\section*{Two donors and a phonon bath}

Two antimony donors in silicon lie along $z$, and each binds one electron. The field $B$ points along $z$, with $B=1$~T and $T=300$~mK. The total spin $\mathbf S$ is in units of $\hbar$, the Zeeman energy is $g\mu_B B S_z$, and the assumed $g$ factor is 2. Hyperfine coupling is left out. The triplet states $T_+=|\!\uparrow\uparrow\rangle$ and $T_-=|\!\downarrow\downarrow\rangle$ are split by $\hbar\omega=2g\mu_B B$ and are degenerate at $B=0$.

Strain enters as $V=eA$. In this model of the pair, $e=u_{xx}-u_{yy}$ is the strain and
\begin{equation}
A=K\,(S_x^2-S_y^2),
\label{eq:A}
\end{equation}
with a constant energy $K\neq0$. $A$ is Hermitian and even under time reversal.

The phonons form one acoustic branch of speed $v$ in an isotropic medium of density $\rho$ and volume $\Omega$. Their strain is uniform over the electrons (long waves). A mode $q=\omega/v$ has mean squared strain amplitude $f q^2\hbar/(2\rho\Omega\omega)$, where $f$ is an average over directions, and the mode density is $\Omega\omega^2/(2\pi^2v^3)$. Fermi's golden rule gives emission with weight $n+1$ and absorption with weight $n$, where $n$ is the Bose occupation. Their sum is the relaxation rate
\begin{equation}
W=\frac{f|M|^2\omega^3}{2\pi\hbar\rho v^5}\coth\frac{\hbar\omega}{2k_BT},
\label{eq:W}
\end{equation}
where $M$ is the matrix element of $A$ between the two states.

A made-up reading gives $W=0.1$~s$^{-1}$ for the pair at 0.25~T and 300~mK. The task is to predict $W$ at 1~T and the same temperature.

\section*{Wrong attempt}

\textbf{This derivation is wrong.} Time reversal $\Theta$ is antiunitary, so $\langle a|b\rangle=\langle\Theta b|\Theta a\rangle$. It turns $T_+$ into $T_-$ and commutes with $A$. With Kramers' sign $\Theta^2=-1$,
\begin{equation}
\langle\Theta T_+|A|T_+\rangle
=\langle A\Theta T_+|\Theta^2T_+\rangle
=-\langle\Theta T_+|A|T_+\rangle=0 .
\label{eq:wrong}
\end{equation}
The amplitude therefore starts linearly in $B$, and Eq.~\eqref{eq:W} gives $W\propto B^5\coth(\hbar\omega/2k_BT)$. Scaling the reading yields $W=82.7$~s$^{-1}$ at 1~T.

\section*{Symptom}

Evaluate the matrix element directly. Since $S_x^2-S_y^2=(S_+^2+S_-^2)/2$ and $S_-^2T_+=2T_-$,
\begin{equation}
\langle T_-|A|T_+\rangle=K .
\label{eq:K}
\end{equation}
This is nonzero at $B=0$ and contradicts Eq.~\eqref{eq:wrong}.

\section*{Faulty line}

The fault is $\Theta^2=-1$. Each electron contributes one factor $-1$, so $N$ electrons have $\Theta^2=(-1)^N$. The pair has $N=2$ and $\Theta^2=+1$. Kramers' theorem requires odd $N$.

\section*{Mended derivation}

For any state $\psi$ of $N$ electrons and any Hermitian, time-even $A$,
\begin{equation}
\langle\Theta\psi|A|\psi\rangle=(-1)^N\langle\Theta\psi|A|\psi\rangle .
\label{eq:theorem}
\end{equation}
For odd $N$ the element vanishes. For even $N$ the equation reads $M=M$ and imposes nothing.

\paragraph{One donor electron.}
Here $N=1$. Take a model donor with two real orbitals, $g$ and $e$, separated by $\Delta$. Pauli matrices $\tau$ act on $(g,e)$ and $\sigma$ on spin. The strain operator is $A=K_1\tau_x$, the spin-orbit term is $\lambda\tau_y\sigma_x$, and the Zeeman term is $E_Z\sigma_z/2$ with $E_Z=g\mu_BB<\Delta$. To first order in $\lambda$, two paths connect the spin states of the lower orbital:
\begin{equation}
\frac{M}{K_1}=\frac{i\lambda}{\Delta+E_Z}-\frac{i\lambda}{\Delta-E_Z}
=-\frac{2i\lambda E_Z}{\Delta^2-E_Z^2}.
\label{eq:vv}
\end{equation}
At $B=0$ the paths cancel: this is the Van Vleck cancellation. For $E_Z\ll\Delta$ the remainder is linear in $B$. With $\hbar\omega=E_Z$, Eq.~\eqref{eq:W} becomes
\begin{equation}
W\propto B^5\coth\frac{E_Z}{2k_BT}\;\to\;
\begin{cases}
B^5, & k_BT\ll E_Z,\\
B^4T, & k_BT\gg E_Z,
\end{cases}
\label{eq:law}
\end{equation}
because $\coth y\to1$ for large $y$ and $\coth y\to1/y$ for small $y$.

At 1~T and 300~mK, $x=E_Z/k_BT=4.48$. The local exponent $d\ln W/d\ln B=5-x/\sinh x$ is 4.90.

\paragraph{Two donor electrons.}
$T_\pm$ remain eigenstates of $S_z$ in the field, so $M=K$ at every $B$ in this model. Equation~\eqref{eq:W} then gives
\begin{equation}
W\propto B^3\coth\frac{g\mu_BB}{k_BT},
\label{eq:pair}
\end{equation}
with limits $B^3$ for $k_BT\ll 2g\mu_BB$ and $B^2T$ for $k_BT\gg2g\mu_BB$.

\section*{Size of the error}

Scaling the same reading with Eq.~\eqref{eq:pair} gives $W=5.17$~s$^{-1}$ at 1~T and 300~mK. The thermal factors are the same in both predictions, so
\begin{equation}
\frac{W_{\mathrm{wrong}}}{W_{\mathrm{right}}}
=\left(\frac{1\ \mathrm{T}}{0.25\ \mathrm{T}}\right)^2=16.
\end{equation}
The slip overestimates the pair's relaxation rate by this factor and underestimates its relaxation time $1/W$ by the same factor. The single donor electron keeps the law of Eq.~\eqref{eq:law}.

The plot below shows the pair's relaxation rate against $B$ at 300 mK, scaled from the made-up reading at 0.25 T with the mended law of Eq.~\eqref{eq:pair} and with the wrong one. The two curves cross at the reading: the wrong law gives too high a rate at larger fields and too low a rate at smaller ones.

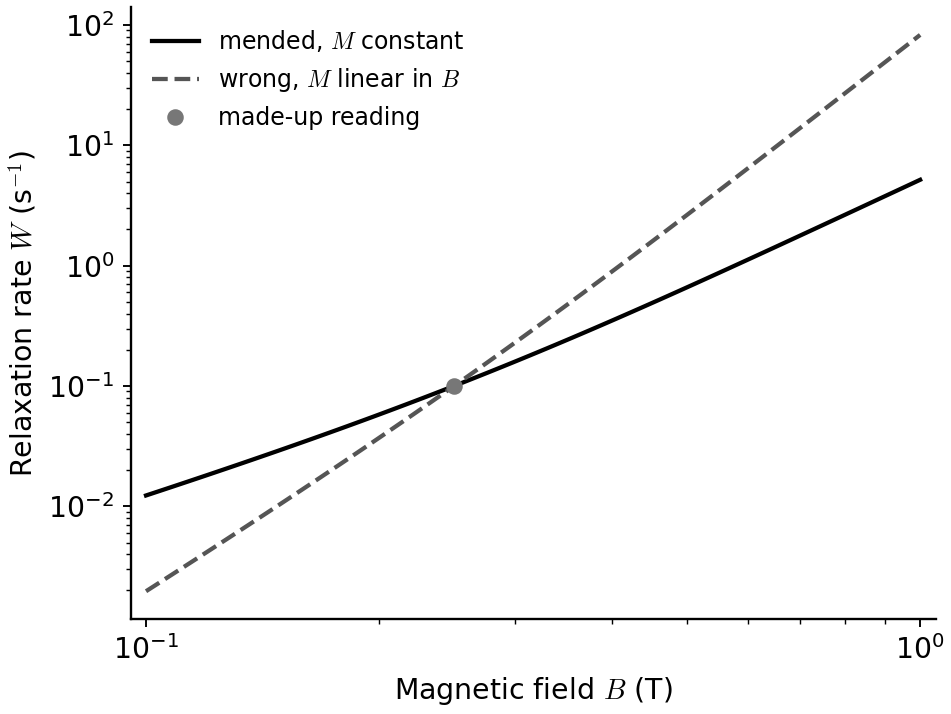

